\section*{Two-scale homogenisation of a periodic elastic solid: notes on the steps}

\paragraph{The statement.} A solid whose stiffness repeats with a short period $\varepsilon$ obeys, at leading order in $\varepsilon$, the equilibrium equation of a uniform solid with stiffness
\begin{equation}
C^*_{ijkl}=\big\langle C_{ijkl}+C_{ijpq}\,e_{y,pq}(\chi^{kl})\big\rangle ,
\label{eq:Cstar}
\end{equation}
where the periodic displacement fields $\chi^{kl}(y)$ solve
\begin{equation}
\mathrm{div}_y\big[C:(E^{kl}+e_y(\chi^{kl}))\big]=0 .
\label{eq:cell}
\end{equation}

\paragraph{Conventions and premises.} The period $\varepsilon$ is a length, $y=x/\varepsilon$ is dimensionless, $Y$ is the unit cube, and $\langle\cdot\rangle$ is the average over $Y$. Repeated indices are summed from 1 to 3, so a sum over $kl$ has nine terms. The strain is $e_{ij}(u)=\tfrac12(\partial_iu_j+\partial_ju_i)$, with a subscript $x$ or $y$ naming the variable of differentiation. The unit strain is $E^{kl}=\tfrac12(\hat e_k\otimes\hat e_l+\hat e_l\otimes\hat e_k)$, so that $E^{kl}\xi_{kl}=\xi$ for symmetric $\xi$.

The stiffness $C(y)$ is $Y$-periodic and bounded, has the symmetries $C_{ijkl}=C_{jikl}=C_{klij}$, and satisfies $\xi:C:\xi\ge\alpha\,\xi:\xi$ with one $\alpha>0$ for all symmetric $\xi$. Strains are small, the phases are bonded, and the body force $f(x)$ and the boundary data do not depend on $\varepsilon$. Equilibrium reads $\mathrm{div}\,\sigma+f=0$ with $\sigma=C(x/\varepsilon):e(u)$. The displacement is assumed to have the form
\begin{equation}
u=u_0(x,y)+\varepsilon u_1(x,y)+\varepsilon^2u_2(x,y)+\dots,
\label{eq:ansatz}
\end{equation}
with each term periodic in $y$ and as smooth in $x$ as the derivatives below require.

\paragraph{On ``$\mathrm{div}_y$'' when $C$ jumps.} For a symmetric periodic $\tau$, the equation $\mathrm{div}_y\tau=g$ means
\begin{equation}
\langle\tau:e_y(v)\rangle=-\langle g\cdot v\rangle
\label{eq:weak}
\end{equation}
for every periodic $v$ with square-integrable gradient. Where $\tau$ is smooth on both sides of an interface, integration by parts turns this into the differential equation in each phase plus continuity of traction. A constant $v$ gives $\langle g\rangle=0$.

\paragraph{On ``treat $x$ and $y$ as independent''.} The chain rule replaces $\partial/\partial x_j$ by $\partial/\partial x_j+\varepsilon^{-1}\partial/\partial y_j$. Equilibrium is needed on the set $y=x/\varepsilon$. Demanding it for all $x$ and $y$, and separately for each power of $\varepsilon$, is sufficient, and this demand defines the terms of \eqref{eq:ansatz}. With
\begin{equation}
\begin{aligned}
\sigma^{(-1)}&=C:e_y(u_0),\\
\sigma^{(0)}&=C:(e_x(u_0)+e_y(u_1)),\\
\sigma^{(1)}&=C:(e_x(u_1)+e_y(u_2)),
\end{aligned}
\end{equation}
the orders $\varepsilon^{-2}$, $\varepsilon^{-1}$ and $\varepsilon^0$ are
\begin{equation}
\begin{aligned}
\mathrm{div}_y\sigma^{(-1)}&=0,\\
\mathrm{div}_x\sigma^{(-1)}+\mathrm{div}_y\sigma^{(0)}&=0,\\
\mathrm{div}_x\sigma^{(0)}+\mathrm{div}_y\sigma^{(1)}+f&=0 .
\end{aligned}
\label{eq:orders}
\end{equation}
The term $u_2$ is needed because it enters the third line.

\paragraph{On ``zero strain means constant''.} For smooth periodic $v$, two integrations by parts give $\langle\partial_iv_j\,\partial_jv_i\rangle=\langle(\partial_iv_i)^2\rangle$. Expanding the square of the strain then yields
\begin{equation}
\langle e_y(v):e_y(v)\rangle=\tfrac12\langle\partial_iv_j\,\partial_iv_j\rangle+\tfrac12\langle(\partial_iv_i)^2\rangle ,
\label{eq:korn}
\end{equation}
and density of smooth fields extends this to all $v$ admitted in \eqref{eq:weak}. A periodic field with zero strain therefore has zero gradient: periodicity excludes rotations.

\paragraph{On ``$u_0$ does not depend on $y$''.} Put $v=u_0$ in the weak form of the first line of \eqref{eq:orders}. Then $\langle e_y(u_0):C:e_y(u_0)\rangle=0$, so $e_y(u_0)=0$ by positivity of $C$, and $u_0=u_0(x)$ by \eqref{eq:korn}. Hence $\sigma^{(-1)}=0$.

\paragraph{On ``the cell problem has a solution''.} The weak form of \eqref{eq:cell} is
\begin{equation}
\langle e_y(v):C:(E^{kl}+e_y(\chi^{kl}))\rangle=0\quad\text{for all periodic }v .
\label{eq:cellweak}
\end{equation}
On periodic fields of zero mean, the form $\langle e_y(v):C:e_y(w)\rangle$ is bounded. It is also coercive, by $\alpha>0$, by \eqref{eq:korn} and by the Poincar\'e inequality. The Lax--Milgram theorem gives one zero-mean $\chi^{kl}$. Constant $v$ add no condition, since their strain vanishes.

\paragraph{On ``hence $u_1=\chi^{kl}e_{kl}(u_0)$''.} The second line of \eqref{eq:orders} is now $\mathrm{div}_y[C:(e_x(u_0)+e_y(u_1))]=0$, in which $e_x(u_0)$ is constant in $y$. By linearity $\chi^{kl}e_{x,kl}(u_0)$ is a solution. The difference $d$ of two solutions obeys $\langle e_y(v):C:e_y(d)\rangle=0$, and $v=d$ shows that $d$ is constant in $y$. Thus
\begin{equation}
u_1(x,y)=\chi^{kl}(y)\,e_{x,kl}(u_0)(x)+\tilde u_1(x).
\label{eq:u1}
\end{equation}
The function $\tilde u_1$ has no $y$-strain and drops out of $\sigma^{(0)}$.

\paragraph{On ``averaging gives the effective equation''.} A constant $v$ in the weak form of the third line of \eqref{eq:orders} removes $\sigma^{(1)}$ and leaves
\begin{equation}
\mathrm{div}_x\langle\sigma^{(0)}\rangle+f=0,\qquad
\langle\sigma^{(0)}_{ij}\rangle=C^*_{ijkl}\,e_{x,kl}(u_0),
\label{eq:hom}
\end{equation}
where inserting \eqref{eq:u1} in $\sigma^{(0)}$ produces \eqref{eq:Cstar}. Conversely, if \eqref{eq:hom} holds, a suitable $u_2$ exists. It has to satisfy
\begin{equation}
\langle e_y(v):C:e_y(u_2)\rangle=\langle v\cdot(\mathrm{div}_x\sigma^{(0)}+f)\rangle-\langle e_y(v):C:e_x(u_1)\rangle ,
\end{equation}
whose right side vanishes for constant $v$, so Lax--Milgram applies again.

\paragraph{On ``$C^*$ is symmetric''.} Exchange of $i$ and $j$ is inherited from $C$, and exchange of $k$ and $l$ from $E^{kl}=E^{lk}$. For the exchange of pairs, write $A^{kl}=E^{kl}+e_y(\chi^{kl})$. Formula \eqref{eq:Cstar} says $C^*_{ijkl}=\langle E^{ij}:C:A^{kl}\rangle$. Adding \eqref{eq:cellweak} with $v=\chi^{ij}$, which is zero, gives
\begin{equation}
C^*_{ijkl}=\langle A^{ij}:C:A^{kl}\rangle ,
\label{eq:energy}
\end{equation}
and the right side is symmetric under $ij\leftrightarrow kl$.

\paragraph{On ``$C^*$ is positive''.} Let $\xi$ be a constant symmetric strain and $w=\chi^{kl}\xi_{kl}$. Since $\langle e_y(w)\rangle=0$ by periodicity, \eqref{eq:energy} gives
\begin{equation}
\xi:C^*:\xi\ge\alpha\langle(\xi+e_y(w)):(\xi+e_y(w))\rangle
=\alpha\,\xi:\xi+\alpha\langle e_y(w):e_y(w)\rangle\ge\alpha\,\xi:\xi .
\end{equation}

\paragraph{On ``why not average $C$ itself''.} Equation \eqref{eq:cellweak} with $v=w$ gives $\langle e_y(w):C:\xi\rangle=-\langle e_y(w):C:e_y(w)\rangle$. Expanding \eqref{eq:energy} then shows
\begin{equation}
\xi:C^*:\xi=\xi:\langle C\rangle:\xi-\langle e_y(w):C:e_y(w)\rangle .
\label{eq:deficit}
\end{equation}
The volume average is thus an upper bound, and the corrector $w$ supplies the difference.

\paragraph{On ``in one dimension''.} Take a rod of rectangular cross-section along $x_1$, made of cubic segments with cube axes along the coordinate axes. Its sides slide without friction in rigid guides, and it moves as $u=(u(x_1),0,0)$. The modulus is then $M(y_1)=C_{1111}$. Try $\chi^{11}=(\chi(y_1),0,0)$. The cubic symmetry leaves no shear stress, and the stresses depend on $y_1$ alone, so \eqref{eq:cell} becomes
\begin{equation}
\big[M(1+\chi')\big]'=0,\qquad 1+\chi'=\frac{s}{M},
\end{equation}
with a constant $s$. Periodicity requires $\langle\chi'\rangle=0$, hence $s\langle1/M\rangle=1$. By \eqref{eq:Cstar},
\begin{equation}
M^*=C^*_{1111}=\langle M(1+\chi')\rangle=s=\langle1/M\rangle^{-1},
\label{eq:harm}
\end{equation}
the harmonic mean.

\paragraph{On the free function $\tilde u_1$.} Let the rod carry no body force and let $u(0)=0$. The stress $\sigma_{11}=M u'$ is constant, and $1/M=(1+\chi')/M^*$ integrates to
\begin{equation}
u(x_1)=\frac{\sigma_{11}}{M^*}\Big\{x_1+\varepsilon\big[\chi(x_1/\varepsilon)-\chi(0)\big]\Big\}.
\label{eq:rod}
\end{equation}
This is $u_0+\varepsilon u_1$ with $u_0=\sigma_{11}x_1/M^*$. For the zero-mean $\chi$, the end condition fixes $\tilde u_1=-\chi(0)\,\sigma_{11}/M^*$. Shifting $\chi$ so that $\chi(0)=0$ makes $\tilde u_1$ vanish and leaves $M^*$ unchanged.

\paragraph{Numbers for an Al/W rod.} Each period holds 60 nm of Al followed by 40 nm of W, so $\varepsilon=100$ nm and the Al fraction is $\varphi=0.60$. For Al, $M_{\rm Al}=C_{11}=106.75$ GPa (room temperature, compiled by Blaschke). For the W segments an assumed modulus $M_{\rm W}=500$ GPa is used, so the results belong to this model rod. Equation \eqref{eq:harm} gives
\begin{equation}
M^*=\Big(\frac{\varphi}{M_{\rm Al}}+\frac{1-\varphi}{M_{\rm W}}\Big)^{-1}=156\ \text{GPa},
\end{equation}
below the volume average $\langle M\rangle=264$ GPa, as \eqref{eq:deficit} requires.

Stretch the rod by a mean strain $\bar e=0.1\,\%$ over a whole number of periods. The stress is $M^*\bar e=156$ MPa in every segment. The local strain $(M^*/M)\bar e$ is 0.146\,\% in Al and 0.0311\,\% in W, and its average over the period is $\bar e$. With $\chi(0)=0$, the corrector at the first Al/W interface is
\begin{equation}
\chi(\varphi)=\varphi\Big(\frac{M^*}{M_{\rm Al}}-1\Big)=0.275.
\end{equation}
By \eqref{eq:rod} this interface lies $\varepsilon\chi(\varphi)\bar e=27.5$ pm ahead of its position under uniform strain, and at the end of the period the two displacements agree again.

The displacement of the rod climbs steeply in Al and gently in W, staying ahead of the straight line $u_0$ inside each period and meeting it again at the period's end. Plotted over two periods are $u_0=\bar e\,x_1$ and the full displacement \eqref{eq:rod}, with segments of 60 nm Al and 40 nm W and the mean strain held at $\bar e=0.1\,\%$.

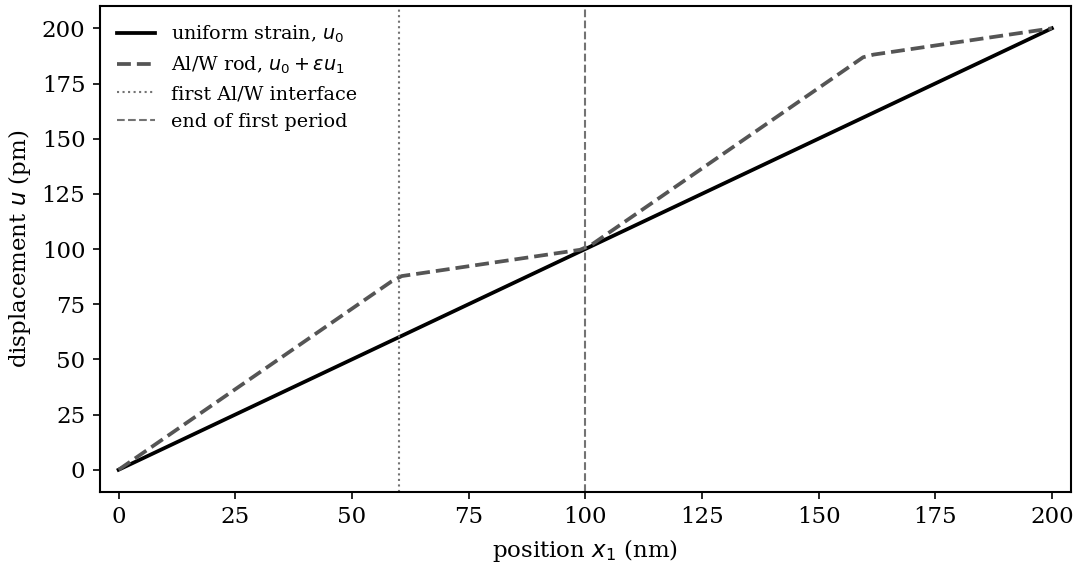

